\section*{Premises and conventions}

I want to find how finely a spectral function can be recovered from imaginary-time data of a given accuracy. I set $\hbar=1$ and work at zero temperature, with the chemical potential $\mu$ inside a gap. For a diagonal element of the Green function with spectral density $\rho(E)$, the Lehmann representation at imaginary time $t$ is
\begin{equation}
\mathcal G(t)=
\begin{cases}
-\int_\mu^\infty e^{-t(E-\mu)}\rho(E)\,dE, & t>0,\\[2pt]
\int_{-\infty}^\mu e^{-t(E-\mu)}\rho(E)\,dE, & t<0.
\end{cases}
\end{equation}
With $\tau=|t|$ and $\omega=|E-\mu|$, the particle branch and the hole branch each take, up to a sign, the form
\begin{equation}
G(\tau)=(KA)(\tau)=\int_0^\infty e^{-\tau\omega}A(\omega)\,d\omega ,
\label{eq:laplace}
\end{equation}
where $A(\omega)$ is $\rho$ on the corresponding side of $\mu$. In the derivation I measure $\omega$ in a fixed reference energy and $\tau$ in its inverse, so that both are pure numbers. The symbol $\|\cdot\|$ denotes the $L^2$ norm over the whole range of a function's variable. I adopt three premises.

(P1) The data belong to one branch, obey the kernel in Eq.~\eqref{eq:laplace}, and are available for all $\tau>0$.

(P2) The spectrum is real and satisfies $\|A\|\le M$ with a known bound $M$. I impose no condition on its sign, its support or its number of peaks.

(P3) The data are $D=G+\xi$, with a real error $\xi$ that satisfies $\|\xi\|\le\delta$. The error is deterministic: any function within this bound may occur.

I call a spectrum admissible for $D$ if it satisfies (P2) and $\|KA-D\|\le\delta$. The relative noise is defined as
\begin{equation}
\varepsilon=\frac{\delta}{\sqrt{\pi}\,M},\qquad 0<\varepsilon<1 .
\label{eq:eps}
\end{equation}
I show below that the operator norm of $K$ is $\sqrt\pi$, so $\varepsilon$ is the error bound divided by the supremum of the data norms that (P2) allows.

\section*{Diagonalising the kernel}

The kernel depends on the product $\tau\omega$, which logarithmic variables turn into a difference. I put $\omega=e^{x}$ and $\tau=e^{-y}$ and define
\begin{equation}
a(x)=e^{x/2}A(e^{x}),\qquad g(y)=e^{-y/2}G(e^{-y}).
\end{equation}
Because $d\omega=e^x dx$ and $|d\tau|=e^{-y}dy$, these substitutions preserve the norms: $\|a\|=\|A\|$ and $\|g\|=\|G\|$. Inserting them into Eq.~\eqref{eq:laplace} gives
\begin{equation}
g(y)=\int_{-\infty}^{\infty}e^{(x-y)/2}\exp\!\left(-e^{x-y}\right)a(x)\,dx
=\int_{-\infty}^{\infty}k(y-x)\,a(x)\,dx ,
\end{equation}
with $k(u)=\exp(-u/2-e^{-u})$. The function $k$ is positive and integrable. By Young's inequality the convolution is therefore bounded on $L^2$, and the convolution theorem applies to it.

My Fourier convention, with its Plancherel identity, is
\begin{equation}
\hat a(s)=\int_{-\infty}^{\infty}e^{-isx}a(x)\,dx,\qquad
\|a\|^2=\frac{1}{2\pi}\int_{-\infty}^{\infty}|\hat a(s)|^2\,ds .
\end{equation}
In the original variables these Fourier transforms are Mellin transforms,
\begin{equation}
\hat a(s)=\int_0^\infty\omega^{-1/2-is}A(\omega)\,d\omega,\qquad
\hat g(s)=\int_0^\infty\tau^{-1/2+is}G(\tau)\,d\tau ,
\label{eq:mellin}
\end{equation}
understood as limits in the mean. The variable $s$ is thus a wavenumber along the axis $\ln\omega$. To transform the kernel I substitute $v=e^{-u}$ and recognise Euler's integral:
\begin{equation}
\hat k(s)=\int_{-\infty}^{\infty}e^{-isu}e^{-u/2}\exp(-e^{-u})\,du
=\int_0^\infty v^{-1/2+is}e^{-v}\,dv=\Gamma\!\left(\tfrac12+is\right).
\end{equation}
The integral equation has become a multiplication,
\begin{equation}
\hat g(s)=\Gamma\!\left(\tfrac12+is\right)\hat a(s).
\label{eq:diag}
\end{equation}

For real $s$ the complex conjugate of $\Gamma(\tfrac12+is)$ is $\Gamma(\tfrac12-is)$. The reflection formula $\Gamma(z)\Gamma(1-z)=\pi/\sin\pi z$, together with $\sin(\pi/2+i\pi s)=\cosh\pi s$, then gives the modulus of the multiplier:
\begin{equation}
\sigma(s)=\left|\Gamma\!\left(\tfrac12+is\right)\right|=\sqrt{\frac{\pi}{\cosh\pi s}} .
\label{eq:sigma}
\end{equation}
The phase of the multiplier drops out of the norm, so that
\begin{equation}
\|KA\|^2=\frac{1}{2\pi}\int_{-\infty}^{\infty}\sigma(s)^2\,|\hat a(s)|^2\,ds .
\label{eq:norm}
\end{equation}
In this sense the $\sigma(s)$ are the singular values of $K$, and they form a continuum. The function $\sigma$ is even, decreases strictly with $|s|$, and has the maximum $\sigma(0)=\sqrt\pi$, which is the operator norm announced above.

I can check Eq.~\eqref{eq:sigma} without the gamma function. The operator $K^\dagger K$ has the kernel $\int_0^\infty e^{-\tau(\omega+\omega')}d\tau=1/(\omega+\omega')$. In the logarithmic variables this becomes $1/[2\cosh((x-x')/2)]$, whose Fourier transform is
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-isu}}{2\cosh(u/2)}\,du=\frac{\pi}{\cosh\pi s}=\sigma(s)^2 .
\end{equation}

Since $\sigma$ has no zero, error-free data determine $A$ uniquely. Since $\sigma$ tends to zero at large $|s|$, the inverse of $K$ is unbounded, and the error in (P3) has to be weighed against $\sigma(s)$ at each wavenumber.

\section*{The cutoff set by the noise}

I consider a band $B$ of wavenumbers $S_1\le|s|\le S_2$ and write $P_Ba$ for the part of $a$ whose transform lies in it. The band is symmetric in $s$, so $P_Ba$ is real. By a method I mean any map, linear or not, from the data to an estimate of $P_Ba$. Its worst-case error is the supremum of the norm of its error over all spectra and data errors allowed by (P2) and (P3). Let $e(B)$ be the infimum of this worst-case error over all methods.

Two methods give an upper bound. The first returns zero and errs by at most $M$. The second divides the transformed data by $\Gamma(\tfrac12+is)$ inside the band. By Eq.~\eqref{eq:diag} its error is the transformed $\xi$ divided by the same factor, and the norm of this is at most $\delta/\sigma(S_2)$. Hence $e(B)$ does not exceed the smaller of $M$ and $\delta/\sigma(S_2)$.

For a lower bound I choose a real spectrum $H$ whose logarithmic form $h$ has its transform inside $B$, and I scale it to
\begin{equation}
\|h\|=\min\!\left\{M,\frac{\delta}{\sigma(S_1)}\right\}.
\end{equation}
Equation~\eqref{eq:norm} gives $\|KH\|\le\sigma(S_1)\|h\|\le\delta$. Both $H$ and $-H$ are therefore admissible for the data $D=0$. Whatever estimate $f$ a method returns for these data, the triangle inequality gives $\|f-h\|+\|f+h\|\ge2\|h\|$, so it errs by at least $\|h\|$ for one of the two spectra. The two bounds together read
\begin{equation}
\min\!\left\{M,\frac{\delta}{\sigma(S_1)}\right\}\le e(B)\le
\min\!\left\{M,\frac{\delta}{\sigma(S_2)}\right\}.
\end{equation}
As the band shrinks to a single value of $|s|$, they meet. With Eqs.~\eqref{eq:eps} and \eqref{eq:sigma}, their common limit is
\begin{equation}
e(s)=M\min\!\left\{1,\ \varepsilon\sqrt{\cosh\pi s}\right\}.
\label{eq:minimax}
\end{equation}

Where $\varepsilon\sqrt{\cosh\pi s}<1$, the data reduce the worst-case error below the bound $M$ that I had without them. Elsewhere no method has a smaller worst-case error than the one that ignores the data. The boundary is the wavenumber at which $\sigma(s)/\sigma(0)=\varepsilon$:
\begin{equation}
s_{\max}=\frac{1}{\pi}\operatorname{arccosh}\frac{1}{\varepsilon^2}.
\label{eq:smax}
\end{equation}
If I demand an error of at most $\theta M$, with $\varepsilon<\theta<1$, Eq.~\eqref{eq:minimax} gives the same formula with $\varepsilon/\theta$ in place of $\varepsilon$, and hence a smaller cutoff.

To obtain a logarithmic form I use $\operatorname{arccosh}z=\ln(z+\sqrt{z^2-1})$, which yields
\begin{equation}
\pi s_{\max}=\ln\frac{2}{\varepsilon^2}+\ln\frac{1+\sqrt{1-\varepsilon^4}}{2}.
\end{equation}
The last term is negative. Because $\sqrt{1-\varepsilon^4}\ge1-\varepsilon^4$, the argument of its logarithm is at least $1-\varepsilon^4/2$. The inequality $-\ln(1-q)\le q/(1-q)$ with $q=\varepsilon^4/2<1/2$ then gives
\begin{equation}
0<\ln\frac{2}{\varepsilon^2}-\pi s_{\max}\le\varepsilon^4 .
\label{eq:bound}
\end{equation}

\section*{From the cutoff to a frequency ratio}

From here on I abbreviate $S=s_{\max}$. The part of the spectrum that the data constrain is
\begin{equation}
a_S(x)=\frac{1}{2\pi}\int_{-S}^{S}\hat a(s)\,e^{isx}\,ds ,
\label{eq:image}
\end{equation}
which I call the image of $a$. It corresponds to the spectrum $A_S(\omega)=\omega^{-1/2}a_S(\ln\omega)$. Removing wavenumbers cannot increase the norm, and the removed ones have $\sigma(s)\le\sigma(S)$, so
\begin{equation}
\|A_S\|\le M,\qquad \|K(A-A_S)\|\le\sigma(S)M=\delta .
\label{eq:twin}
\end{equation}
Thus a spectrum and its image are both admissible for the data $D=KA$.

To count the degrees of freedom in the image, I expand $\hat a$ on $[-S,S]$ in a Fourier series. The functions $e^{-isx_n}$ form a complete orthogonal set on this interval when
\begin{equation}
x_n=x_0+n\Delta,\qquad \Delta=\frac{\pi}{S},
\end{equation}
with $n$ running over the integers and $x_0$ arbitrary. By Eq.~\eqref{eq:image} the expansion coefficients are
\begin{equation}
\frac{1}{2S}\int_{-S}^{S}\hat a(s)\,e^{isx_n}\,ds=\Delta\,a_S(x_n).
\end{equation}
I insert the series into Eq.~\eqref{eq:image} and integrate term by term, which its convergence in the mean on a finite interval permits. With $\operatorname{sinc}u=(\sin u)/u$ and Parseval's identity, the result is
\begin{equation}
a_S(x)=\sum_n a_S(x_n)\operatorname{sinc}\!\big(S(x-x_n)\big),\qquad
\|a_S\|^2=\Delta\sum_n a_S(x_n)^2 .
\end{equation}
The samples $a_S(x_n)$ therefore determine the image, and any further sample is redundant. Conversely, every square-summable sequence defines a function of this band that takes those values, so no sample follows from the others. The image has one independent value per interval $\Delta$ of $\ln\omega$.

On the frequency axis the sampling points $\omega_n=e^{x_n}$ form a geometric progression. Its ratio is the resolution limit under (P1) to (P3):
\begin{equation}
r=\frac{\omega_{n+1}}{\omega_n}=\exp\frac{\pi}{s_{\max}}
=\exp\frac{\pi^2}{\operatorname{arccosh}(1/\varepsilon^2)}
\simeq\exp\frac{\pi^2}{\ln(2/\varepsilon^2)} .
\label{eq:ratio}
\end{equation}
The last form changes the denominator by at most $\varepsilon^4$, according to Eq.~\eqref{eq:bound}.

The spacing $\omega_{n+1}-\omega_n=(r-1)\omega_n$ grows in proportion to the distance from the chemical potential, and a decade of frequency holds $\ln 10/\ln r$ independent values. Solving Eq.~\eqref{eq:ratio} for the noise gives the accuracy needed to reach a prescribed logarithmic step $d$:
\begin{equation}
\varepsilon_d=\left[\cosh\frac{\pi^2}{d}\right]^{-1/2}.
\label{eq:needed}
\end{equation}
From $\cosh2z=2\cosh^2z-1$ it follows that halving the step requires lowering the noise from $\varepsilon$ to $\varepsilon^2/\sqrt{2-\varepsilon^4}$.

\section*{Images of one line and of two lines}

To connect $r$ with the shape of peaks, I apply the band-limited inversion at fixed $S$ to a sharp line of weight $Z$ at $\omega_*=e^{x_*}$. Such a line has no finite norm, but its data $Ze^{-\tau\omega_*}$ are square integrable, so the inversion is defined. Equation~\eqref{eq:mellin} gives $\hat g(s)=Z\,\Gamma(\tfrac12+is)\,\omega_*^{-1/2-is}$. Dividing by the gamma function and integrating over the band, I find
\begin{equation}
a_S(x)=\frac{Z}{\sqrt{\omega_*}}\,\frac{S}{\pi}\operatorname{sinc}\!\big(S(x-x_*)\big).
\end{equation}
The zeros nearest to the peak lie at $\omega_*/r$ and $r\omega_*$. Of two lines separated by the ratio $r$, each therefore sits on the first zero of the other's image.

A dip between two lines is a different criterion. I take two lines with equal $Z/\sqrt{\omega_*}$, a distance $d$ apart in $x$. Their summed image is even about the midpoint, and its curvature there is a positive multiple of $\operatorname{sinc}''(Sd/2)$, where
\begin{equation}
\operatorname{sinc}''u=\frac{N(u)}{u^3},\qquad N(u)=(2-u^2)\sin u-2u\cos u .
\end{equation}
Since $N(0)=0$ and $N'(u)=-u^2\cos u$, the numerator falls to negative values up to $u=\pi/2$ and then rises to $N(\pi)=2\pi$. Its first positive zero lies between these points, at $u_*=2.082$. As the lines move apart, the midpoint first turns from a maximum into a minimum at
\begin{equation}
d_{\rm dip}=\frac{2u_*}{S}=1.33\,\ln r .
\end{equation}
The two criteria thus have the same dependence on $\varepsilon$ and differ by a constant factor in $\ln\omega$.

How quickly does the resolution improve as the noise is lowered? The plot shows the sampling step $\Delta=\ln r$ and the dip distance $d_{\rm dip}$ against $\varepsilon$, and for small noise both shrink only as $1/\ln(2/\varepsilon^2)$. The marked values belong to the silicon model treated below: the step is $\Delta=0.263$ at the given accuracy $\varepsilon=10^{-8}$, and it comes down to the distance $d=0.0756$ of the two lines only at $\varepsilon_d=6.5 \times 10^{-29}$.

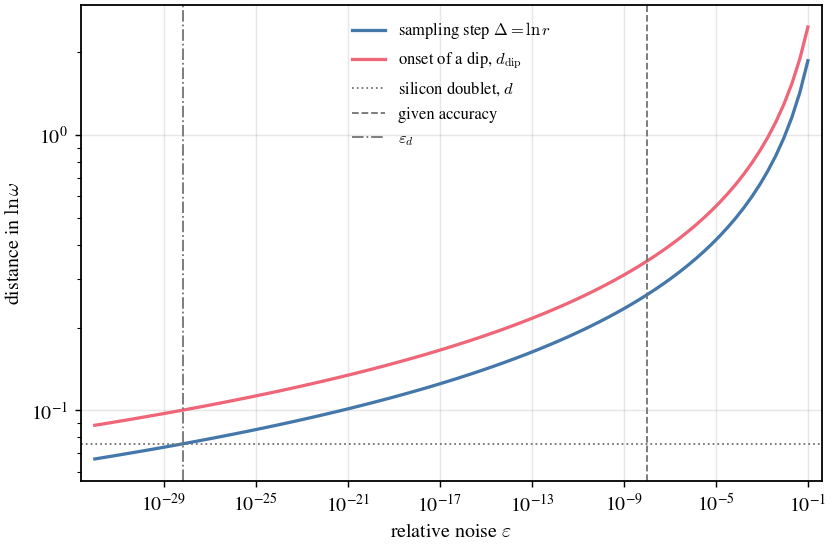

\section*{Numerical illustration: $GW$ data of silicon}

I take the hole branch of a deterministic $GW$ Green function of silicon, with the given accuracy $\varepsilon=10^{-8}$ in the sense of Eq.~\eqref{eq:eps}. Equations~\eqref{eq:smax} and \eqref{eq:ratio} give
\begin{equation}
s_{\max}=11.95,\qquad \Delta=0.263,\qquad r=1.301,
\end{equation}
or 8.76 independent values per decade of frequency.

For the energy scales I use two compiled room-temperature values: the fundamental gap of 1.12 eV (Wing 2021) and the valence spin-orbit splitting at $\Gamma$ of 0.044 eV (Ioffe Institute NSM archive). They fix the level positions of a model spectrum, to which I apply the zero-temperature kernel. I assume that $\mu$ lies at midgap, that one line sits at the valence edge, and that a second lies deeper by the spin-orbit splitting. The line positions are then $\omega_-=0.560$ eV and $\omega_+=0.604$ eV, and their logarithmic distance is $d=\ln(\omega_+/\omega_-)=0.0756$.

A sampling grid that starts at the valence edge continues at 0.728 eV, 0.948 eV and 1.23 eV. Its first step, 0.168 eV, is 3.8 times the splitting. A dip between two sharp lines would first appear at a splitting of 0.233 eV.

To satisfy (P2), I give the lines a shape. I assume that $a(x)$ is the sum of two Gaussians of unit area centred at $\ln\omega_\pm$, each with an assumed standard deviation $w=0.01$ in $x$, and I set $M=\|a\|$. A common factor in the weights would cancel from all ratios below. With $x_c$ the midpoint of the two lines,
\begin{equation}
\hat a(s)=2e^{-isx_c}\cos\frac{sd}{2}\,e^{-w^2s^2/2},\qquad
M^2=\frac{1+e^{-d^2/4w^2}}{\sqrt\pi\,w}.
\end{equation}
At the midpoint this doublet falls to 0.0016 times its value at either line centre. Its image is
\begin{equation}
a_S(x)=\frac{2}{\pi}\int_0^S\cos\frac{sd}{2}\,e^{-w^2s^2/2}\cos\!\big(s(x-x_c)\big)\,ds ,
\end{equation}
and it contains 25 percent of $M^2$. Because $Sd/2=0.452$ is less than $\pi/2$, the factor $\cos(sd/2)$ is positive throughout the band. Differentiation under the integral then shows that $a_S$ decreases monotonically with $|x-x_c|$ up to $|x-x_c|=\Delta$. This range includes both line centres, so the image has a single peak where the model has two. The image also has negative side lobes, which (P2) permits.

By Eq.~\eqref{eq:norm}, the data of the doublet and of its image differ by
\begin{equation}
\frac{\|K(A-A_S)\|}{\delta}
=\left[\frac{4}{\pi M^2}\int_S^\infty
\frac{\cos^2(sd/2)\,e^{-w^2s^2}}{\varepsilon^2\cosh\pi s}\,ds\right]^{1/2}=0.075.
\end{equation}
This is below one, as Eq.~\eqref{eq:twin} requires, so data of the given accuracy admit both the doublet and the single peak.

The same norm formula gives $\|G\|=0.106\,\sqrt\pi M$ for this model. If I read the given accuracy as $\delta/\|G\|$ instead, $\varepsilon$ is lowered by that factor and the ratio becomes $r=1.265$, which still exceeds $\omega_+/\omega_-=1.079$. By Eq.~\eqref{eq:needed}, bringing the sampling step down to the spin-orbit splitting of this model under (P1) to (P3) requires a relative noise of $\varepsilon_d=6.5 \times 10^{-29}$.